# Escape of boron-10 capture products from a doped layer

## 1. Premises and conventions

A neutron captured by boron-10 produces two ions:

$$
{}^{10}\mathrm{B}+n\;\rightarrow\;{}^{4}\mathrm{He}+{}^{7}\mathrm{Li}.
$$

An ion that leaves the boron-doped layer can deposit charge in a nearby memory cell. Wanted: the probability that a given product leaves through a given face.

Premises:

1. **Slab.** The layer fills $0\le z\le t$ between two parallel planes. The face of interest, face A, is $z=0$. The other, face B, is $z=t$. Both planes extend laterally by at least the ion range around each emission point considered.
2. **Uniform emission.** The emission depth $z$ has probability density $1/t$ on $[0,t]$.
3. **Isotropic emission.** The direction is uniform over the full solid angle $4\pi$ and independent of $z$.
4. **Straight track, sharp range.** The ion moves on a straight line and stops after a path $R$ in the layer material, unless it leaves first. $R$ is the same for all ions of the species and energy considered.

Convention: $\theta$ is the angle between the ion's direction and the normal that points from the layer out through face A, and $\mu=\cos\theta$. Thus $\mu>0$ means motion towards A, and $\mu<0$ motion towards B.

The symbol $P(R,t)$ denotes the probability, per emitted ion of the chosen species, of leaving through face A. Ions that leave through B count as failures in $P$.

## 2. Distribution of the direction cosine

The solid angle between $\theta$ and $\theta+d\theta$ is $2\pi\sin\theta\,d\theta$. Division by $4\pi$ gives the probability

$$
\tfrac12\sin\theta\,d\theta .
$$

Since $|d\mu|=\sin\theta\,d\theta$, the cosine $\mu$ is uniform on $[-1,1]$ with density $\tfrac12$. The azimuth has dropped out because neither the distance to a plane nor the range depends on it.

## 3. Escape from a fixed depth

Take an ion emitted at depth $z$.

- If $\mu\le 0$, it does not approach face A. Its track is straight, so it does not turn back. For $z>0$ it cannot leave through A.
- If $\mu>0$, a path $\ell$ brings it closer to A by $\ell\mu$. It reaches A after the path

$$
\ell=\frac{z}{\mu}.
$$

It escapes if this path does not exceed the range:

$$
\frac{z}{\mu}\le R
\quad\Longleftrightarrow\quad
\mu\ge\frac{z}{R}.
$$

For $z\le R$ the allowed cosines fill $[z/R,1]$. For $z>R$ the condition would need $\mu>1$, and no direction satisfies it. Hence

$$
p(z)=
\begin{cases}
\displaystyle \int_{z/R}^{1}\frac{d\mu}{2}=\frac12\left(1-\frac zR\right), & z\le R,\\
0, & z\ge R.
\end{cases}
$$

The probability falls linearly with depth, from $\tfrac12$ at the face to zero at $z=R$. In geometric terms, the allowed directions form a cone about the normal with half-angle $\arccos(z/R)$.

## 4. Average over the layer

Premise 2 gives

$$
P(R,t)=\frac1t\int_0^t p(z)\,dz .
$$

**Thin layer, $t\le R$.** Every depth contributes, and the linear form of $p$ holds over the whole interval:

$$
P=\frac1{2t}\int_0^t\left(1-\frac zR\right)dz
=\frac1{2t}\left(t-\frac{t^2}{2R}\right)
=\frac12\left(1-\frac{t}{2R}\right).
$$

**Thick layer, $t\ge R$.** Depths beyond $R$ contribute zero. The integral stops at $R$, while the normalisation remains $1/t$:

$$
P=\frac1{2t}\int_0^R\left(1-\frac zR\right)dz
=\frac1{2t}\cdot\frac R2
=\frac{R}{4t}.
$$

The result is

$$
\boxed{
P(R,t)=
\begin{cases}
\displaystyle \frac12\left(1-\frac{t}{2R}\right), & t\le R,\\
\displaystyle \frac{R}{4t}, & t\ge R.
\end{cases}}
$$

With $m=\min(t,R)$ both cases read

$$
P=\frac{m}{2t}\left(1-\frac{m}{2R}\right).
$$

The factor $m/t$ is the fraction of emissions within reach of the face. The rest is their mean escape probability.

## 5. Second derivation: depth first, then angle

The order of the averages can be exchanged, since the integrand is non-negative and bounded. Fix $\mu>0$. The ion escapes from depths $z\le R\mu$. The fraction of the layer that meets this condition is

$$
q(\mu)=\min\left(1,\frac{R\mu}{t}\right).
$$

Then

$$
P=\frac12\int_0^1 q(\mu)\,d\mu .
$$

For $t\le R$ the two branches of $q$ meet at $\mu=t/R\le1$:

$$
P=\frac12\left[\int_0^{t/R}\frac{R\mu}{t}\,d\mu+\int_{t/R}^{1}d\mu\right]
=\frac12\left[\frac{t}{2R}+1-\frac tR\right]
=\frac12\left(1-\frac{t}{2R}\right).
$$

For $t\ge R$ the first branch covers all of $[0,1]$:

$$
P=\frac12\int_0^1\frac{R\mu}{t}\,d\mu=\frac{R}{4t}.
$$

Both cases agree with section 4. This order also shows where the thin-layer loss arises: outward ions with $\mu<t/R$ escape from part of the depth, and all steeper outward ions escape from every depth.

## 6. Limits, joining and both faces

**Zero thickness.** As $t\to0$ at fixed $R$, $P\to\tfrac12$. The other half of the ions start towards face B.

**Joining at $t=R$.** Both expressions give $P=\tfrac14$. Their slopes are

$$
\frac{d}{dt}\left[\frac12-\frac{t}{4R}\right]=-\frac1{4R},
\qquad
\left.\frac{d}{dt}\frac{R}{4t}\right|_{t=R}=-\frac1{4R}.
$$

So $P$ and its first derivative are continuous. The second derivative jumps from $0$ to $1/(2R^2)$.

**Both faces.** Replacing $z$ by $t-z$ exchanges the faces and leaves the uniform depth distribution unchanged. Face B therefore has the same probability. One ion cannot leave through both faces, so the probabilities add:

$$
P_{\text{either}}=2P=
\begin{cases}
1-t/(2R), & t\le R,\\
R/(2t), & t\ge R.
\end{cases}
$$

For $t\le R$ the fraction that stops inside the layer is $t/(2R)$.

## 7. Number of emitted ions against thickness

Let $n$ be the number of captures per volume during an exposure, the same at all depths. A layer of thickness $t$ then has $nt$ captures per area. Each capture makes one ion of the chosen species, so the expected number leaving through A per area is

$$
J=nt\,P=
\begin{cases}
\displaystyle \frac{nt}{2}\left(1-\frac{t}{2R}\right), & t\le R,\\
\displaystyle \frac{nR}{4}, & t\ge R.
\end{cases}
$$

For $t\le R$,

$$
\frac{dJ}{dt}=\frac n2\left(1-\frac tR\right)\ge0 .
$$

The emission rises with thickness and saturates at $t=R$. Material deeper than $R$ adds captures but no ions at face A. The fall of $P$ as $1/t$ in a thick layer thus reflects a growing number of captures, at constant emission.

The emission through face A levels off at $t=R$, while the escape probability per ion keeps falling. Both are plotted against $t/R$ at fixed $n$ and $R$, with the emission expressed as $J/(nR)$.

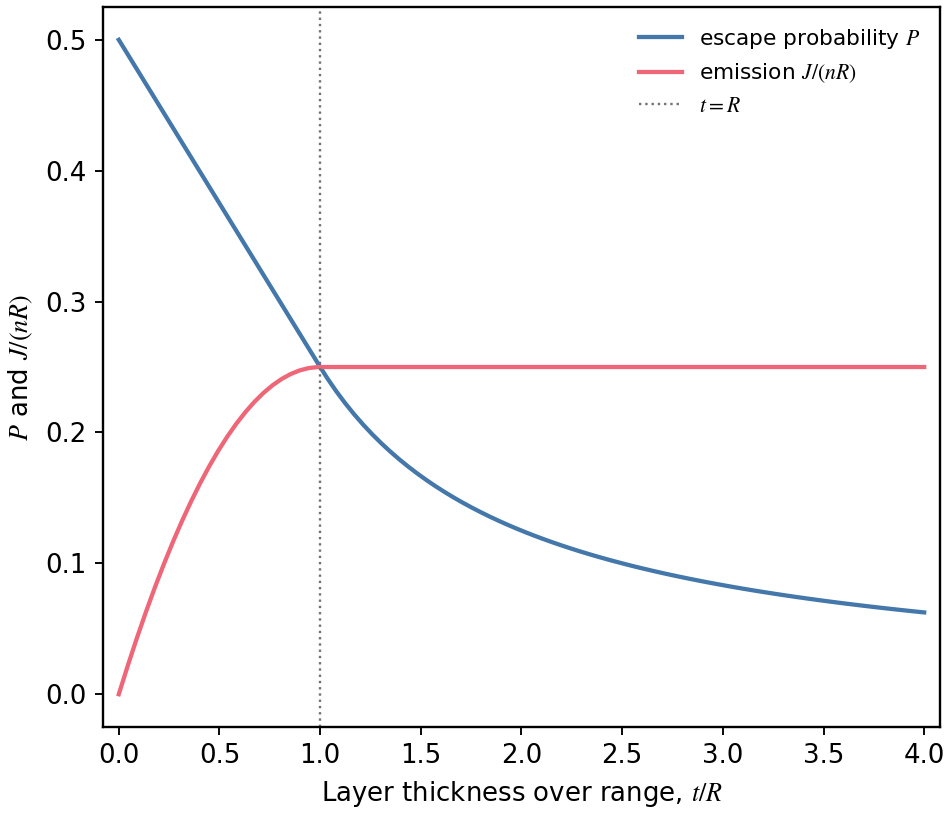

## 8. Non-uniform boron and several ranges

**Depth profile.** Replace premise 2 by a normalised density $w(z)$ on $[0,t]$. For $t\le R$,

$$
P_A=\int_0^t w(z)\,\frac12\left(1-\frac zR\right)dz
=\frac12\left(1-\frac{\langle z\rangle}{R}\right),
\qquad
\langle z\rangle=\int_0^t z\,w(z)\,dz .
$$

The profile enters through its mean depth alone, because $p(z)$ is linear over the whole layer. The uniform profile has $\langle z\rangle=t/2$ and returns the boxed result. The profile $w=2z/t^2$, which is richer near B, has $\langle z\rangle=2t/3$ and gives

$$
P_A=\frac12\left(1-\frac{2t}{3R}\right).
$$

For face B the mean distance is $t-\langle z\rangle$. The sum over both faces is

$$
P_A+P_B=1-\frac{t}{2R},
$$

for every profile with $t\le R$. A shift of boron towards one face transfers escape probability between the faces at constant total.

**Several ranges.** Let the range vary from emission to emission, independently of depth and direction, with every value at least $t$. Averaging the thin-layer result gives

$$
\langle P\rangle=\frac12\left(1-\frac t2\left\langle\frac1R\right\rangle\right).
$$

The function $1/R$ is convex for $R>0$, so Jensen's inequality gives $\langle1/R\rangle\ge1/\langle R\rangle$. At fixed mean range, a spread of ranges cannot raise the escape probability.

## 9. Path spent in the layer

The condition for escape is $\ell=z/\mu\le R$. The same calculation with an arbitrary length $L$ in place of $R$ gives the probability that an ion starts towards A and has at most the path $L$ to the face. This probability is $P(L,t)$. Its derivative with respect to $L$ is the density of path lengths:

$$
f(L)=\frac{\partial P(L,t)}{\partial L}=
\begin{cases}
\displaystyle \frac1{4t}, & L<t,\\
\displaystyle \frac{t}{4L^2}, & L>t.
\end{cases}
$$

The integral of $f$ over all $L$ is $\tfrac14+\tfrac14=\tfrac12$, the probability of an outward start.

The ions that escape have $L\le R$. For $t\le R$ their mean path in the layer is

$$
\bar\ell=\frac1P\int_0^R L f(L)\,dL
=\frac1P\left[\int_0^t\frac{L}{4t}\,dL+\int_t^R\frac{t}{4L}\,dL\right]
=\frac1P\left[\frac t8+\frac t4\ln\frac Rt\right].
$$

Insertion of $P$ gives

$$
\bar\ell=\frac{t\left[1+2\ln(R/t)\right]}{4\left[1-t/(2R)\right]} .
$$

The logarithm comes from the tail $f\propto L^{-2}$, which belongs to paths longer than the thickness. The range cuts this tail off at $L=R$.

The median path $L_{1/2}$ of the escaping ions satisfies $P(L_{1/2},t)=\tfrac12P(R,t)$. For $t\le R$ the right side is at most $\tfrac14=P(t,t)$, so $L_{1/2}\le t$ and the branch $P(L,t)=L/(4t)$ applies:

$$
L_{1/2}=2t\,P(R,t)=t\left(1-\frac{t}{2R}\right).
$$

An ion that escapes after a path $\ell$ has the remaining range $R-\ell$, measured in layer material. The mean remaining range at the face is $R-\bar\ell$.

## 10. Spacer and minimum energy at the cell

Let a plane spacer of thickness $d$ lie between face A and the cell. Three further premises:

- In the layer, the energy loss per path is $S(E)$. In the spacer it is $\kappa S(E)$, with $\kappa$ independent of energy.
- The track stays straight in the spacer.
- The spacer and the cell extend laterally far enough that every ion leaving through face A enters the spacer, and every ion that crosses the spacer meets the cell.

Define the remaining range in layer material by

$$
r(E)=\int_0^E\frac{dE'}{S(E')},\qquad S>0 .
$$

Along the path, $dE/d\ell=-S$ in the layer and $-\kappa S$ in the spacer. Hence $dr/d\ell=-1$ in the layer and $-\kappa$ in the spacer. The initial value is $r=R$. An ion with $\mu>0$ has the path $z/\mu$ in the layer and $d/\mu$ in the spacer. It arrives at the cell with

$$
r=R-\frac{z+D}{\mu},\qquad D=\kappa d .
$$

The spacer therefore acts as a boron-free thickness $D$ of layer material.

Suppose that an ion matters if it arrives with at least the energy $E_s$. Since $r(E)$ increases with $E$, this means $r\ge s$ with $s=r(E_s)$. The condition becomes

$$
z+D\le R'\mu,\qquad R'=R-s>0 .
$$

This is the condition of section 3 with depth $x=z+D$ and range $R'$. The variable $x$ is uniform on $[D,D+t]$. If $D+t\le R'$,

$$
P_{\text{cell}}=\frac1{2t}\int_D^{D+t}\left(1-\frac{x}{R'}\right)dx
=\frac12\left(1-\frac{D+t/2}{R'}\right).
$$

If $D\le R'\le D+t$, the integral ends at $R'$:

$$
P_{\text{cell}}=\frac1{2t}\int_D^{R'}\left(1-\frac{x}{R'}\right)dx
=\frac{(R'-D)^2}{4R't}.
$$

If $D\ge R'$, then $P_{\text{cell}}=0$. Setting $D=0$ and $s=0$ recovers both cases of the boxed result.

## 11. The two products of one capture

Take the total momentum before emission as zero. The helium and lithium ions then leave the capture point in opposite directions. If one has cosine $\mu$, the other has $-\mu$. At most one of them moves towards face A, so the events "helium leaves through A" and "lithium leaves through A" exclude each other.

Each direction taken alone is isotropic. The boxed result applies to each species with its own range. For $t\le R_{\mathrm{He}}$ and $t\le R_{\mathrm{Li}}$, the probability that a capture sends an ion through A is

$$
P_{\text{ion}}=P(R_{\mathrm{He}},t)+P(R_{\mathrm{Li}},t)
=1-\frac t4\left(\frac1{R_{\mathrm{He}}}+\frac1{R_{\mathrm{Li}}}\right).
$$

In the limit $t\to0$ this tends to 1: every capture sends one of its two ions through A.

## 12. Illustration: boron-rich liner at a tungsten contact

**Model.** A plane liner of thickness $t=$ 20 nm lies under a broad tungsten contact. Face B touches the tungsten. Face A looks towards the cell. Captures closer to the contact edge than the longer ion range are left out, so premise 1 holds. The straight-track premise excludes return from the tungsten.

Assumed ranges in the liner are $R_{\mathrm{He}}=$ 4000 nm and $R_{\mathrm{Li}}=$ 2000 nm. Both exceed $t$, so the thin-layer case applies.

**Helium through face A.**

$$
P(R_{\mathrm{He}},t)=\frac12\left(1-\frac{t}{2R_{\mathrm{He}}}\right)=0.49875.
$$

The fraction of helium ions that stop in the liner is $t/(2R_{\mathrm{He}})=$ 0.00250. The same fraction as through A, 0.49875, enters the tungsten.

**Path in the liner.** The escaping helium ions have a median path of 19.95 nm and a mean path of 58.1 nm. The mean exceeds the liner thickness because of the long oblique paths of section 9. The mean remaining range at face A is 3942 nm.

**Helium at the cell.** Under the premises of section 10, assume a spacer of thickness $d=$ 500 nm with relative stopping $\kappa=$ 0.9, and a required remaining range $s=$ 1000 nm. Then $D=$ 450 nm and $R'=$ 3000 nm. Since $D+t<R'$,

$$
P_{\text{cell}}=\frac12\left(1-\frac{D+t/2}{R'}\right)=0.4233.
$$

**Expected counts.** For 10000 captures in the liner:

| Outcome | Expected number |
|---|---|
| Helium ion leaves through A | 4987.5 |
| Lithium ion leaves through A | 4975.0 |
| No ion leaves through A | 37.5 |
| Helium ion reaches the cell with remaining range at least $s$ | 4233.3 |

The first three outcomes exclude each other and account for all captures. The last is a subset of the first. In this model the spacer and the energy requirement remove more helium ions from the count at the cell than stopping in the liner does.